# Cutting a ring of atoms: how many levels can cross?

**Student:** Bloch's theorem needs a periodic crystal. Cut a ring of atoms open and the periodicity is lost. Why should the periodic spectrum say anything about the open one?

**Lecturer:** Because the cut has small rank. Let $A$ and $B$ be Hermitian $n\times n$ matrices, and let $C_A(E)$ be the number of eigenvalues of $A$ that are at most $E$, counted with multiplicity. Let $D=B-A$ have $r_+$ positive and $r_-$ negative eigenvalues, so its rank is $r=r_++r_-$. The claim is

$$-r_+\le C_B(E)-C_A(E)\le r_-\qquad\text{for every real }E. \tag{1}$$

Hence $|C_B-C_A|\le r$. The size of $D$ does not enter.

## First derivation: intersecting subspaces

**Student:** A huge perturbation of rank one could push many levels past $E$.

**Lecturer:** Take three subspaces:

- $U$, spanned by eigenvectors of $A$ with eigenvalue at most $E$; its dimension is $C_A$.
- $V$, spanned by eigenvectors of $B$ with eigenvalue above $E$; its dimension is $n-C_B$.
- $W$, spanned by eigenvectors of $D$ with eigenvalue at most zero; its dimension is $n-r_+$.

Their intersection has dimension at least

$$C_A+(n-C_B)+(n-r_+)-2n=C_A-C_B-r_+.$$

Suppose this is positive. Then a unit vector $v$ lies in all three, so $v^\dagger Av\le E$, $v^\dagger Bv>E$ and $v^\dagger Dv\le0$. But $v^\dagger Bv=v^\dagger Av+v^\dagger Dv\le E$, a contradiction. Therefore $C_A-C_B\le r_+$.

Exchanging $A$ and $B$ turns $D$ into $-D$ and gives $C_B-C_A\le r_-$. That is (1).

## Second derivation: zeros between poles

**Student:** That limits the change in the count without showing where the levels go. Can you follow them?

**Lecturer:** Add one rank-one term: $B=A+\sigma uu^\dagger$ with $\sigma>0$ and $u\neq0$. In each eigenspace of $A$, choose one basis vector along the projection of $u$, if that projection is nonzero. The other basis vectors are orthogonal to $u$ and keep their eigenvalues in $B$. What remains is a space on which $A$ has simple eigenvalues $\alpha_1<\dots<\alpha_g$, with weights $w_j>0$ equal to the squared components of $u$. The matrix determinant lemma gives, on this space,

$$\det(B-x)=\prod_{j}(\alpha_j-x)\,F(x),\qquad F(x)=1+\sigma\sum_{j=1}^{g}\frac{w_j}{\alpha_j-x}.$$

**Student:** Could an eigenvalue of $B$ hide at a pole of $F$?

**Lecturer:** No. At $x=\alpha_j$ the product cancels the pole and leaves $\sigma w_j\prod_{i\ne j}(\alpha_i-\alpha_j)\neq0$. So the eigenvalues of $B$ here are the zeros of $F$. Between poles,

$$F'(x)=\sigma\sum_j\frac{w_j}{(\alpha_j-x)^2}>0 .$$

Just above each pole $F\to-\infty$, and just below each pole $F\to+\infty$. Each interval between neighbouring poles thus holds one zero. Above $\alpha_g$, $F$ rises from $-\infty$ to 1 and has one more zero. Below $\alpha_1$, $F>1$ and there is none. The zeros $\beta_j$ obey

$$\alpha_1<\beta_1<\alpha_2<\dots<\alpha_g<\beta_g .$$

So $C_B-C_A$ is 0 or $-1$. For $\sigma<0$, exchange $A$ and $B$: the change is 0 or $+1$. Now write $D$ as the sum of its $r$ nonzero spectral terms and add them one by one. The $r_+$ positive terms lower the count by at most $r_+$, and the $r_-$ negative terms raise it by at most $r_-$. This is (1) again.

## Rows, gaps and the bulk

**Student:** At a boundary I alter rows and columns. What is the rank then?

**Lecturer:** If $D$ vanishes outside $s$ rows and the same $s$ columns, split it into those rows and the rest of those columns. Each part has rank at most $s$, so $r$ is at most twice $s$. Moreover, $v^\dagger Dv=0$ for every $v$ that vanishes on the $s$ altered sites, a space of dimension $n-s$. The positive eigenspace of $D$ meets that space only in zero, so $r_+\le s$; likewise $r_-\le s$. The count therefore shifts by at most $s$.

**Student:** Now a gap. The count can be off by $r$ at each edge, so I get $2r$ levels inside.

**Lecturer:** The signs in (1) save a factor of two. Let $A$ have no eigenvalue in the open interval $(E_1,E_2)$. Choose $E$ inside it, above every eigenvalue of $B$ that lies there. Then $C_A(E)=C_A(E_1)$, and

$$C_B(E)-C_B(E_1)\le [C_A(E)+r_-]-[C_A(E_1)-r_+]=r .$$

At most $r$ levels appear in the gap. The same subtraction shows that the number of levels in any window $(E_1,E_2]$ changes by at most $r$.

**Student:** And the density of states?

**Lecturer:** Take $L^d$ cells with $f$ coordinates each and couplings reaching at most $R$ cells along each axis, with $L>2R$. Let opening the crystal alter only rows and columns of cells within $R$ of a face. Then

$$s\le f\left[L^d-(L-2R)^d\right]\le 2dRfL^{d-1},\qquad \frac{|C_{\rm open}-C_{\rm per}|}{fL^d}\le\frac{2dR}{L}.$$

The surface-to-volume ratio is twice $d/L$ in cell units, so the bound is $R$ times that ratio. Wherever the periodic integrated density of states per coordinate converges as $L\to\infty$, the open one converges to the same limit.

**Student:** So the densities agree at each energy?

**Lecturer:** A finite spectrum is a set of spikes, so compare averages over a window of fixed width $\Delta$. They differ by at most $r/(fL^d\Delta)\le4dR/(L\Delta)$, which vanishes as $L\to\infty$.

## A diatomic chain, cut once

**Student:** Show me a case where the bound is reached.

**Lecturer:** Take a model chain for lattice vibrations of a compound semiconductor. It has $p$ cells of length $a$, alternating masses $M=$ 114.818 amu (indium) and $m=$ 30.974 amu (phosphorus), and equal nearest-neighbour springs with an assumed constant $\kappa=$ 100 N/m. With displacements $x_i$ scaled to $\sqrt{m_i}\,x_i$, the eigenvalues of the dynamical matrix are $\lambda=\omega^2$.

On the ring, Bloch waves with wavevector $k$ reduce the problem to

$$\begin{pmatrix}2\kappa/M&-\kappa(1+e^{-ika})/\sqrt{Mm}\\-\kappa(1+e^{ika})/\sqrt{Mm}&2\kappa/m\end{pmatrix},$$

$$\lambda_\pm=\kappa\left(\frac1M+\frac1m\right)\pm \kappa\sqrt{\left(\frac1m-\frac1M\right)^2+\frac{4\cos^2(ka/2)}{Mm}} .$$

Since $\cos^2(ka/2)\ge0$ and $M>m$, no ring level lies between $2\kappa/M$ and $2\kappa/m$.

Now remove the spring joining atom $2p$ (light) to atom 1 (heavy), leaving both ends free:

$$D_{\rm ring}-D_{\rm free}=\kappa\,ww^{T},\qquad w=\frac{e_1}{\sqrt M}-\frac{e_{2p}}{\sqrt m}.$$

This has $r_+=1$ and $r_-=0$. By (1), $C_{\rm free}-C_{\rm ring}$ is 0 or 1 at every $\lambda$, and the gap can receive at most one level.

**Student:** Does it receive one?

**Lecturer:** Let each cell vibrate with its centre of mass at rest, and leave the springs between cells unstretched:

$$x_{2j}=-\frac Mm\,x_{2j-1},\qquad x_{2j+1}=x_{2j}.$$

Each atom then feels only the spring inside its cell. Both equations of motion give

$$\lambda_s=\kappa\left(\frac1M+\frac1m\right),$$

and the free ends add no further condition. This is the midpoint of the gap in $\lambda$, so the bound is reached for every $p$. From cell to cell the amplitude grows by the factor $M/m=$ 3.71 towards the light end: the gap level is a surface mode.

The scaled eigenvalue $\lambda M/\kappa$ is plotted for each level of a ring with $p=2$ and the same two masses, while the spring joining atom 4 to atom 1 is weakened from $\kappa$ to $(1-q)\kappa$; the ring is at $q=0$ and the free chain at $q=1$. Only level 3 enters the gap: it descends from the upper edge at 7.41 to the midpoint at 4.71. Levels 2 and 4 also fall but stay outside the gap, and level 1 remains at zero.

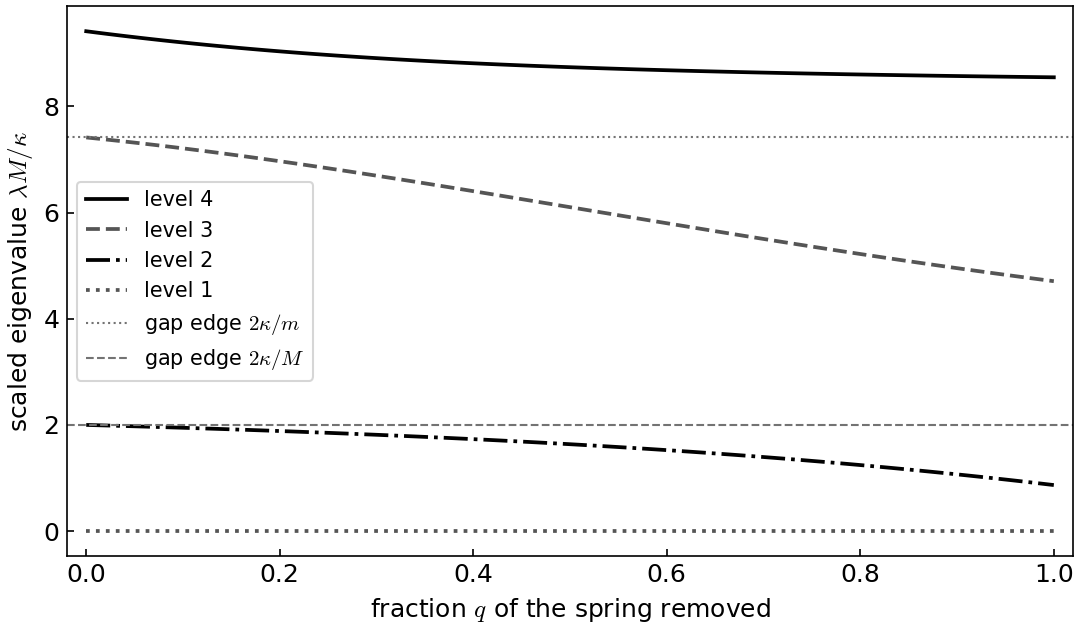

For $p=$ 20, diagonalising both matrices gives these wavenumbers $\omega/(2\pi c)$ in cm⁻¹, with levels numbered from below:

| Level | Ring | Free chain |
|---|---:|---:|
| $p$ | 171.9 | 171.2 |
| $p+1$ | 331.0 | 263.8 |
| $p+2$ | 332.5 | 331.4 |

Free level $p+1$ is the surface mode. The integrated densities of states per atom differ by at most $1/(2p)=$ 0.0250. These frequencies belong to the model, since $\kappa$ is assumed.

**Student:** What if I clamp the ends to walls instead?

**Lecturer:** Let each end atom keep a spring $\kappa$, now tied to a fixed wall. The diagonal stays, and the two corner entries $-\kappa/\sqrt{Mm}$ vanish. Both corners lie in row 1 or column 1, so $s=1$. The change has eigenvalues $\pm \kappa/\sqrt{Mm}$, so $r$ is twice $s$, yet the count shifts by at most one.

## What each route assumes

**Student:** Then which assumptions belong to which proof?

**Lecturer:** Both take finite Hermitian matrices of equal size.

- **Subspaces:** this route uses the spectral theorem for $A$, $B$ and $D$, and the dimension formula for intersections. It treats $D$ in one step and needs no determinant.
- **Zeros and poles:** this route uses the spectral theorem for $D$ to split it into rank-one terms, and for $A$ and each intermediate matrix. It also needs the determinant lemma and the continuity of $F$ between poles. In return it locates the levels after each step.

Neither route assumes periodicity or a small perturbation. Periodicity enters when Bloch's theorem supplies the ring's spectrum; finite coupling range enters when $s$ is bounded by the surface.